**1. Two electrons share two equal sites, with hopping $t$ and on-site repulsion $U$. The approximate energy comes from Gaussian density fluctuations about a Hartree mean field, the exact one from diagonalization. Why does the lowest point in (a) lie at the same $U/t$ as the crossing in (b)?**

At fixed $t$, the derivative $dE/dU$ is the double occupancy $d$. The slope of the curve in (a) is therefore the salmon curve minus the dashed curve in (b). Where those two cross, the energy difference is stationary.

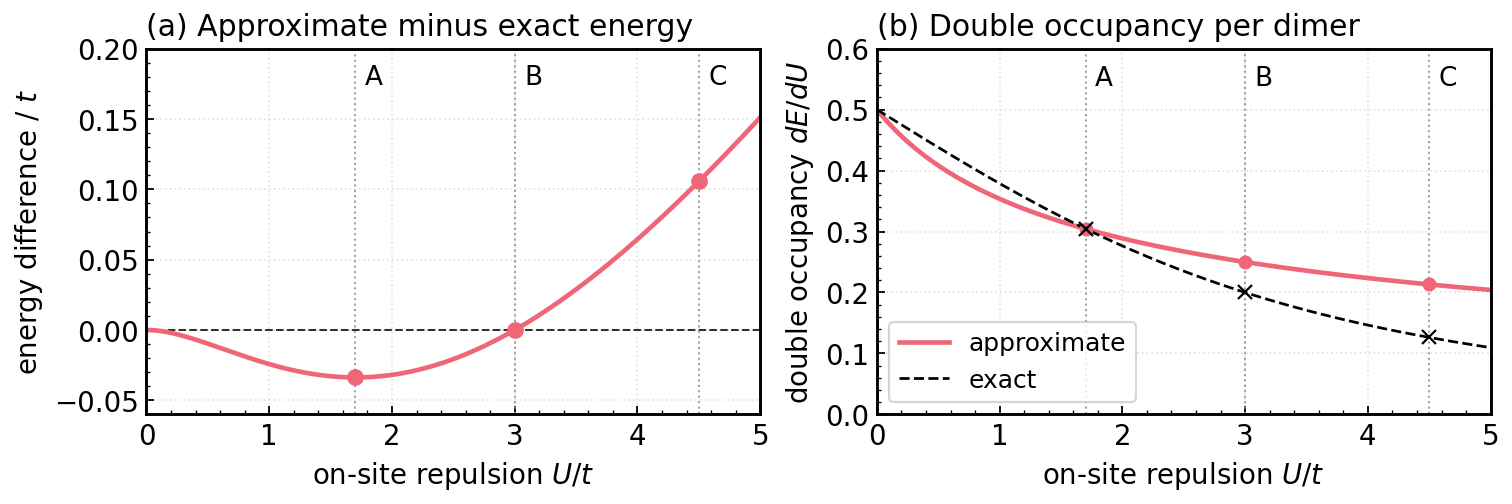

**2. Which part of the energy is wrong at A?**

Split the energy into repulsion and hopping: $E=Ud+E_{\rm hop}$. At A the two double occupancies agree, so the repulsion energy is right. The full depth of the dip in (a) is then an error in the hopping energy, which the approximation makes too negative. The correct double occupancy comes with the worst energy anywhere between $U=0$ and B.

**3. At B the total energies agree. Do their parts agree as well?**

Compare the dot and the cross at B in (b). They are about 0.05 apart, with the approximation higher. At $U=3t$ this makes the repulsion energy too large by

$$3t\times0.05=0.15t.$$

Since the totals are equal, the hopping energy must be too low by the same $0.15t$. That is more than four times the depth of the dip at A: the point with no total error has the larger errors in its parts.

**4. Suppose you had only the two total energies at B. One explanation of their agreement is that the approximation gets both parts right at this coupling; the other is that two errors cancel. Plan a calculation that decides, using nothing but total energies.**

Keep $t$ fixed and compute both energies at $U=2.8t$ and $U=3.2t$. At each point, subtract the exact energy from the approximate one, and call the result $\delta$.

- **Both parts right:** the double occupancies agree at B, so the curve of $\delta$ is flat there. To first order in the step, $\delta$ is the same at both points.
- **Cancellation:** $\delta$ changes sign at B and rises between the two points by about $0.05\times0.4t=0.02t$.

If each of the four energies is good to $0.001t$, their errors can add up to at most $0.004t$, small enough to recognize the rise. Panel (a) shows the verdict: the curve cuts through the zero line at B instead of touching it, so the agreement is a cancellation.

The test needs the value of $\delta$ as well as its slope. Repeated around A, it would find almost no slope, although the energy there is wrong. Only where both vanish are the repulsion and hopping energies both right; on this figure, look for that at the far left edge, where the repulsion is switched off.